\section*{The odd-parity criterion of Fu, Berg and Sato}

\subsection*{Statement}

A fully gapped, time-reversal-invariant superconductor of spin-$1/2$ electrons in three dimensions has an integer winding number $\nu$. Let the normal state be inversion symmetric, and let the pairing be odd under inversion and weak, in the sense of premises 1--4 below. Then the normal state fixes the parity of $\nu$:
\begin{equation}
(-1)^{\nu}=\prod_{i=1}^{8}\prod_{n=1}^{N}\mathrm{sgn}\,\xi_{2n}(\Gamma_i).
\label{crit}
\end{equation}
Here $\Gamma_i$ are the eight time-reversal-invariant momenta, and $\xi_1\le\dots\le\xi_{2N}$ are the band energies measured from the chemical potential. They form Kramers pairs, $\xi_{2n-1}=\xi_{2n}$, and each pair enters once.

If the Fermi surfaces enclose an odd number of invariant momenta, $\nu$ is odd. The superconductor is then topological: it cannot be deformed into one with a momentum-independent Hamiltonian while the gap and time-reversal symmetry are kept.

\subsection*{Premises and conventions}

The momentum $k=(k_1,k_2,k_3)$ is given in reduced coordinates of period $2\pi$. The Brillouin zone is a torus, oriented by $dk_1\wedge dk_2\wedge dk_3$. Each component of $\Gamma_i$ is $0$ or $\pi$, so $-\Gamma_i$ and $\Gamma_i$ are the same point. The Pauli matrices are $\sigma_1,\sigma_2,\sigma_3$.

\begin{enumerate}
\item \emph{Normal state.} The Bloch Hamiltonian $h(k)$, which includes the chemical potential, is a smooth, periodic, Hermitian $2N\times2N$ matrix. Time reversal is $T=UK$, where $K$ is complex conjugation and $U=i\sigma_2$ acts on spin, so $T^2=-1$. Inversion is a $k$-independent unitary matrix $P$ that commutes with $T$ and has $P^2=1$. Both are symmetries:
\begin{equation}
Th(k)T^{-1}=h(-k),\qquad Ph(k)P=h(-k).
\label{symh}
\end{equation}

\item \emph{Pairing.} In the Nambu basis $\Psi_k=(c_k,\,Uc^\dagger_{-k})$, with $c_k$ and $c^\dagger_{-k}$ columns of electron operators, the mean-field Hamiltonian is $\frac12\sum_k\Psi_k^\dagger H(k)\Psi_k$, where
\begin{equation}
H(k)=\begin{pmatrix}h(k)&\Delta(k)\\ \Delta(k)^\dagger&-h(k)\end{pmatrix}.
\label{bdg}
\end{equation}
The pair potential is smooth and periodic. With a suitable global phase it is time-reversal invariant, and it has odd parity:
\begin{equation}
T\Delta(k)T^{-1}=\Delta(-k),\qquad P\Delta(k)P=-\Delta(-k).
\label{symd}
\end{equation}

\item \emph{Full gap.} $H(k)$ has no zero eigenvalue at any $k$.

\item \emph{Weak pairing.} At each invariant momentum the operator norm of $\Delta$ obeys
\begin{equation}
\|\Delta(\Gamma_i)\|<\min_n|\xi_n(\Gamma_i)|.
\label{weak}
\end{equation}
In particular, no $\Gamma_i$ lies on a Fermi surface.
\end{enumerate}

The winding number of a map $g$ from a closed oriented three-manifold into the invertible matrices is
\begin{equation}
\nu[g]=\int\omega(g),\qquad \omega(g)=\frac{1}{24\pi^2}\,\mathrm{tr}\,(g^{-1}dg)^{\wedge3}.
\label{wind}
\end{equation}
The form $\omega$ adds over the blocks of a block-diagonal matrix and is unchanged when $g$ is multiplied by a constant invertible matrix. Since $g\,d(g^{-1})=-dg\,g^{-1}$, it also obeys $\omega(g^{-1})=-\omega(g)$.

Three theorems of topology are used.
\begin{itemize}
\item[(a)] $\nu[g]$ is an integer and is unchanged by continuous deformations through invertible matrices.
\item[(b)] The degree of a smooth map between closed, connected, oriented manifolds of equal dimension is the number of preimages of a regular value, each counted with the sign of its Jacobian.
\item[(c)] The compact symplectic group $\mathrm{Sp}(N)$ is connected, and its homotopy groups $\pi_1$ and $\pi_2$ vanish. A continuous map into it from the boundary of a square or a cube therefore extends to the interior.
\end{itemize}

\subsection*{Proof}

\paragraph{Step 1. The invariant.}
The pairing term contains the matrix $\Delta(k)U$ between two creation operators. Their anticommutation requires $\Delta(k)U=-[\Delta(-k)U]^{\mathsf T}$. With $U^{\mathsf T}=-U$ this reads $\Delta(k)=T\Delta(-k)^\dagger T^{-1}$, and comparison with \eqref{symd} shows that $\Delta$ is Hermitian. In the basis of the Nambu vectors $(1,\pm i)/\sqrt2$, the matrix \eqref{bdg} then becomes
\begin{equation}
\begin{pmatrix}0&Q^\dagger\\ Q&0\end{pmatrix},\qquad Q(k)=h(k)+i\Delta(k).
\label{chiral}
\end{equation}
By premise 3, $Q$ is invertible throughout the zone. The invariant of the superconductor is defined as $\nu=\nu[Q]$. This step makes no use of inversion, so by (a) $\nu$ survives every deformation that keeps the gap and time reversal. A $k$-independent $Q$ has $\nu=0$.

\paragraph{Step 2. Reduction to a symplectic matrix.}
The operator $J=PT$ is antiunitary, with $J^2=-1$. Equations \eqref{symh} and \eqref{symd} give
\begin{equation}
Jh(k)J^{-1}=h(k),\qquad J\Delta(k)J^{-1}=-\Delta(k).
\end{equation}
By Kramers' theorem the first relation makes the bands doubly degenerate at every $k$. The sign in the second is cancelled by the conjugation of $i$, so $J$ commutes with $Q(k)$. Inversion alone gives $PQ(k)P=Q(-k)^\dagger$. The matrix $W=PQ$ therefore satisfies
\begin{equation}
JW(k)J^{-1}=W(k),\qquad W(-k)=W(k)^\dagger,
\label{W}
\end{equation}
and $\nu[W]=\nu$ because $P$ is constant.

The family $W(W^\dagger W)^{-s/2}$, $0\le s\le1$, deforms $W$ through invertible matrices into the unitary matrix $w=W(W^\dagger W)^{-1/2}$. Hence $\nu[w]=\nu$. The matrix $w$ commutes with $J$, and the unitary matrices with this property form the group $\mathrm{Sp}(N)$. The identity $W^\dagger(WW^\dagger)^{-1/2}=(W^\dagger W)^{-1/2}W^\dagger$ carries the second relation of \eqref{W} over to $w$:
\begin{equation}
w(k)\in\mathrm{Sp}(N),\qquad w(-k)=w(k)^\dagger=w(k)^{-1}.
\label{w}
\end{equation}

At an invariant momentum $W$ is Hermitian and commutes with $J$, so its eigenvalues come in pairs. Let $r_i$ be the number of negative pairs of $W(\Gamma_i)$. Then $w(\Gamma_i)$ has the eigenvalue $-1$ with multiplicity $2r_i$, and its other eigenvalues are $+1$.

\paragraph{Step 3. The numbers $r_i$ fix the parity of $\nu$.}
Let $w_0$ and $w_1$ be two maps that obey \eqref{w} and have the same eight numbers $r_i$. We show that $\nu[w_1]-\nu[w_0]$ is even.

Split the zone into the halves $B_+$, with $0\le k_3\le\pi$, and $B_-$, with $-\pi\le k_3\le0$. Their common boundary $\Sigma$ consists of the planes $k_3=0$ and $k_3=\pi$. On $\Sigma$ we construct a deformation $F(k,s)\in\mathrm{Sp}(N)$ with
\begin{equation}
F(k,0)=w_0(k),\quad F(k,1)=w_1(k),\quad F(-k,s)=F(k,s)^\dagger.
\label{F}
\end{equation}
The lines on which $k_1$ or $k_2$ equals $0$ or $\pi$ divide $\Sigma$ into vertices, edges and square faces. The vertices are the $\Gamma_i$. The map $k\to-k$ takes each edge to a different edge and each face to a different face.

At a vertex, $w_0$ and $w_1$ have the same spectrum, and each has an orthonormal eigenbasis made of pairs $(v,Jv)$. The unitary matrix $C$ that maps one basis onto the other commutes with $J$ and gives $w_1=Cw_0C^\dagger$. By (c), a path $C_s$ in $\mathrm{Sp}(N)$ joins $1$ to $C$. We set $F=C_sw_0C_s^\dagger$, which is Hermitian, as \eqref{F} requires at $\Gamma_i$.

For an edge, $F$ is now known on the boundary of the square $\text{edge}\times[0,1]$, and by (c) it extends to the interior. We extend it for one edge of each pair and define it on the partner by \eqref{F}. For a face, $F$ is then known on the boundary of the cube $\text{face}\times[0,1]$, and the same procedure completes the construction.

The boundary of $B_\pm\times[0,1]$ is a closed three-manifold. It carries the map made of $w_0$ at $s=0$, $w_1$ at $s=1$ and $F$ on $\Sigma\times[0,1]$, which has an integer winding number $n_\pm$. In the sum $n_++n_-$ the pieces $\Sigma\times[0,1]$ occur with opposite orientations and cancel, leaving $\nu[w_1]-\nu[w_0]$.

The map $(k,s)\to(-k,s)$ exchanges the two manifolds. It reverses three coordinates and hence the orientation. It also replaces the matrix by its inverse, which reverses the sign of $\omega$. The two signs cancel, so $n_-=n_+$ and
\begin{equation}
\nu[w_1]-\nu[w_0]=2n_+.
\label{even}
\end{equation}

\paragraph{Step 4. A reference map for any set of $r_i$.}
Choose an orthonormal basis in which $J$ acts as $i\sigma_2K$ in each of $N$ two-dimensional blocks. A block-diagonal matrix with blocks in $\mathrm{SU}(2)$ then lies in $\mathrm{Sp}(N)$. For a smooth, real, even, periodic function $f(k)$ that is nonzero at every $\Gamma_i$, define
\begin{equation}
u_f(k)=\frac{f+i\,\sigma\cdot S}{\sqrt{f^2+|S|^2}},\qquad S=(\sin k_1,\sin k_2,\sin k_3).
\label{uf}
\end{equation}
The zeros of $S$ are the $\Gamma_i$, so the denominator does not vanish. Moreover $u_f(-k)=u_f(k)^\dagger$ and $u_f(\Gamma_i)=\mathrm{sgn}\,f(\Gamma_i)$.

Write an element of $\mathrm{SU}(2)$ as $u=y_0+i\,\sigma\cdot y$, with $(y_0,y)$ on the unit three-sphere. At $u=\pm1$ we have $u^{-1}du=\pm i\,\sigma\cdot dy$. With $\mathrm{tr}\,\sigma_a\sigma_b\sigma_c=2i\epsilon_{abc}$ this gives
\begin{equation}
\omega=\pm\frac{12}{24\pi^2}\,dy_1\wedge dy_2\wedge dy_3=\pm\frac{dy_1\wedge dy_2\wedge dy_3}{2\pi^2}.
\label{vol}
\end{equation}
Since $\omega$ is invariant under group multiplication, it is the volume form of the sphere divided by the volume $2\pi^2$. Thus $\nu[u_f]$ is the degree of $u_f$.

The preimages of $u=-1$ are the $\Gamma_i$ with $f<0$. There the Jacobian of $y(k)$ is $|f|^{-3}\prod_a\cos k_a\neq0$. Theorem (b) and the lower sign in \eqref{vol} give
\begin{equation}
\nu[u_f]=-\sum_{i:\,f(\Gamma_i)<0}\ \prod_{a=1}^{3}\cos\Gamma_{i,a}.
\label{deg}
\end{equation}
Each term is $\pm1$, so $\nu[u_f]$ has the parity of the number of invariant momenta at which $f$ is negative.

For the blocks $j=1,\dots,N$ take
\begin{equation}
f_j(k)=\sum_{i=1}^{8}\eta_{ij}\prod_{a=1}^{3}\frac{1+\cos\Gamma_{i,a}\cos k_a}{2},
\end{equation}
with $\eta_{ij}=-1$ for $j\le r_i$ and $\eta_{ij}=+1$ otherwise. The product equals $1$ at $\Gamma_i$ and $0$ at the other seven points, so $f_j(\Gamma_i)=\eta_{ij}$. The matrix with blocks $u_{f_j}$ obeys \eqref{w} and has the same $r_i$ as $w$. By \eqref{deg} its winding number has the parity of $\sum_ir_i$. Equation \eqref{even} transfers this parity to $w$:
\begin{equation}
(-1)^\nu=\prod_{i=1}^{8}(-1)^{r_i}.
\label{general}
\end{equation}
This result rests on premises 1--3.

\paragraph{Step 5. Weak pairing.}
At $\Gamma_i$ consider $W_s=P(h+is\Delta)$ with $0\le s\le1$. It is Hermitian, because there $P$ commutes with $h$ and anticommutes with $\Delta$. For any unit vector $v$, premise 4 gives
\begin{equation}
\|W_sv\|\ge\min_n|\xi_n(\Gamma_i)|-\|\Delta(\Gamma_i)\|>0.
\end{equation}
No eigenvalue crosses zero as $s$ varies, so $r_i$ equals the number of negative pairs of $Ph(\Gamma_i)$.

Diagonalise $P$ and $h(\Gamma_i)$ together. The two members of a Kramers pair share their parity $p_n(\Gamma_i)=\pm1$, since $T$ commutes with $P$. The eigenvalues of $Ph$ are $p_n\xi_{2n}$, each occurring twice, and therefore
\begin{equation}
(-1)^{r_i}=\prod_{n=1}^{N}p_n(\Gamma_i)\ \prod_{n=1}^{N}\mathrm{sgn}\,\xi_{2n}(\Gamma_i).
\end{equation}
The first product runs over all pairs, filled or empty. It equals $(-1)^d$, where $2d$ is the multiplicity of the eigenvalue $-1$ of the constant matrix $P$. It is thus the same at all eight points and contributes $(-1)^{8d}=1$ to \eqref{general}. This proves \eqref{crit}.

\paragraph{Step 6. Fermi surfaces.}
The Fermi surface of pair $n$ is the set $\xi_{2n}(k)=0$, counted once for the two degenerate bands. Let $L_n$ be the number of invariant momenta that it encloses, meaning those with $\xi_{2n}<0$. Taking the product over $i$ first in \eqref{crit} gives
\begin{equation}
(-1)^\nu=(-1)^{L_1+\dots+L_N}.
\label{count}
\end{equation}
A pair without a Fermi surface has $L_n=0$ or $8$ and drops out. Calling the empty side the inside replaces $L_n$ by $8-L_n$, which has the same parity. An odd total makes $\nu$ odd and hence nonzero, so by Step 1 the superconductor is topological.

\subsection*{Illustration: a model of the Cu$_x$Bi$_2$Se$_3$ kind with $A_{1u}$ pairing}

Take a model with two orbitals of opposite parity on a cubic lattice ($N=2$), in which the chemical potential $\mu$ represents the doping. With Pauli matrices $\rho_a$ for the orbitals and $P=\rho_3$, let
\begin{equation}
h=M\rho_3+t\,\rho_1\,\sigma\cdot S-\mu,\qquad \Delta=\Delta_0\rho_1,\qquad M=m+t\sum_a x_a,
\end{equation}
where $x_a=1-\cos k_a$. These matrices obey \eqref{symh} and \eqref{symd}. The rotations of the cube act on $k$ and on spin and leave $\rho_1$ unchanged, while inversion reverses it. The pairing therefore belongs to the representation $A_{1u}$ of the cubic group and of its trigonal subgroup $D_{3d}$.

The assumed parameters are $m=-0.3$~eV, $t=1$~eV, $\mu=0.4$~eV and $\Delta_0=5$~meV. All results below are those of the model.

\paragraph{The pocket.}
The bands are $\xi_2=-\varepsilon-\mu$ and $\xi_4=\varepsilon-\mu$, where $\varepsilon>0$ and
\begin{equation}
\varepsilon^2=M^2+t^2|S|^2=m^2+2t(t+m)\sum_ax_a+2t^2\sum_{a<b}x_ax_b.
\end{equation}
Since $t>0$ and $t+m>0$, $\varepsilon$ grows with each $|k_a|$ up to $\pi$. It equals $|m|$ at the zone centre $\Gamma$ and is at least $m+2t$ on the zone boundary. The parameters satisfy $|m|<\mu<m+2t$, so the Fermi surface is one closed pocket around $\Gamma$. It cuts each axis where $1-\cos k_F=(\mu^2-m^2)/[2t(t+m)]$, at $k_F=0.318$ in reduced units.

\paragraph{The gap.}
In orbital blocks, with $D=t\,\sigma\cdot S+i\Delta_0$,
\begin{equation}
Q\rho_1=\begin{pmatrix}D&M-\mu\\-M-\mu&D\end{pmatrix}
=\begin{pmatrix}1&0\\-(M+\mu)D^{-1}&1\end{pmatrix}
\begin{pmatrix}D&0\\0&D^{-1}G\end{pmatrix}
\begin{pmatrix}1&(M-\mu)D^{-1}\\0&1\end{pmatrix}.
\label{fact}
\end{equation}
The block $D$ is invertible because its eigenvalues are $\pm t|S|+i\Delta_0$, and
\begin{equation}
G=D^2+M^2-\mu^2=f+2it\Delta_0\,\sigma\cdot S,\qquad f=\varepsilon^2-\mu^2-\Delta_0^2.
\end{equation}
Hence $\det Q=\det G=f^2+4t^2\Delta_0^2|S|^2$. The gap is full if $f$ is nonzero at every $\Gamma_i$. At an invariant momentum with $l$ components equal to $\pi$ we have $S=0$ and $M=m+2lt$, which gives the following values.

\begin{center}
\begin{tabular}{ccrrr}
$l$ & number of points & $\xi_2$ (eV) & $\xi_4$ (eV) & $f$ (eV$^2$)\\
\hline
0 & 1 & $-0.70$ & $-0.10$ & $-0.07$\\
1 & 3 & $-2.10$ & $1.30$ & $2.73$\\
2 & 3 & $-4.10$ & $3.30$ & $13.53$\\
3 & 1 & $-6.10$ & $5.30$ & $32.33$
\end{tabular}
\end{center}

No value of $f$ vanishes, so premise 3 holds. The smallest $|\xi_n(\Gamma_i)|$ is $100$~meV, which exceeds $\|\Delta\|=\Delta_0$, so premise 4 holds.

\paragraph{The invariant.}
The product $\mathrm{sgn}\,\xi_2\;\mathrm{sgn}\,\xi_4$ is $+1$ at $\Gamma$ and $-1$ at the other seven points. The criterion \eqref{crit} gives
\begin{equation}
(-1)^\nu=(+1)(-1)^7=-1,
\end{equation}
as does \eqref{count} with $L_1=8$ and $L_2=1$.

Equation \eqref{fact} also yields $\nu$ itself. Shrink the off-diagonal blocks of the triangular factors to zero, and then deform $D$ to the constant $i\Delta_0$ at fixed $G$. All factors stay invertible, so $\nu=\nu[G]$. Since $t\Delta_0>0$, positive rescalings deform $G$ into the map $u_f$ of \eqref{uf}. The function $f$ is negative at $\Gamma$ and positive at the other seven points, so \eqref{deg} gives $\nu=-1$. The model with one pocket around $\Gamma$ is a topological superconductor with the odd winding number that the criterion requires.

The winding number from \eqref{deg} is compared in the figure with the parity that \eqref{crit} predicts from the normal state, as $\mu$ is raised through the upper band at fixed $m=-0.3$~eV, $t=1$~eV and $\Delta_0=5$~meV. The Fermi surface passes through invariant momenta at $\mu=|m+2lt|$, and premise 4 fails only within $\Delta_0$ of these four values. In the intervals between and beyond them $\nu$ takes the values $0$, $-1$, $2$, $-1$, $0$ in turn, and the criterion gives $-1$ exactly where $\nu$ is odd, but it does not distinguish $\nu=2$ from $\nu=0$.

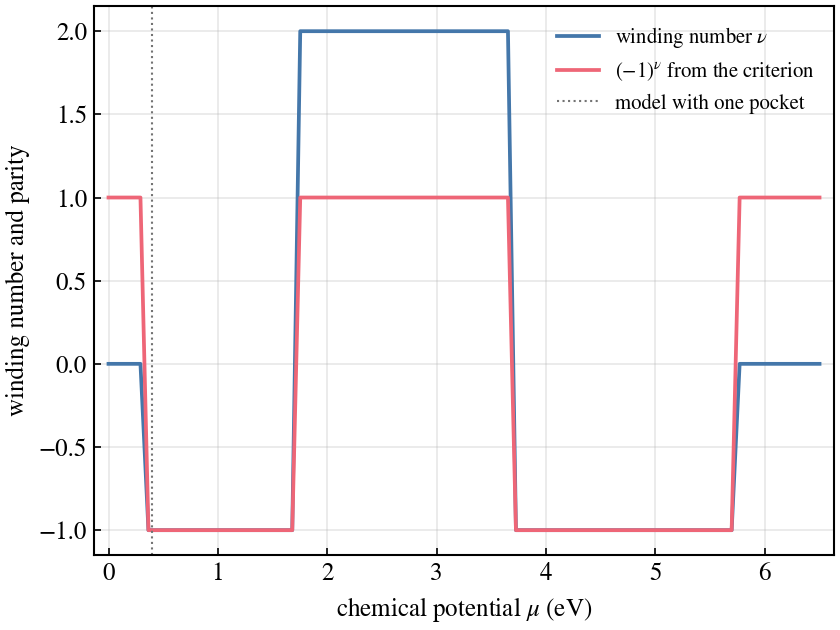

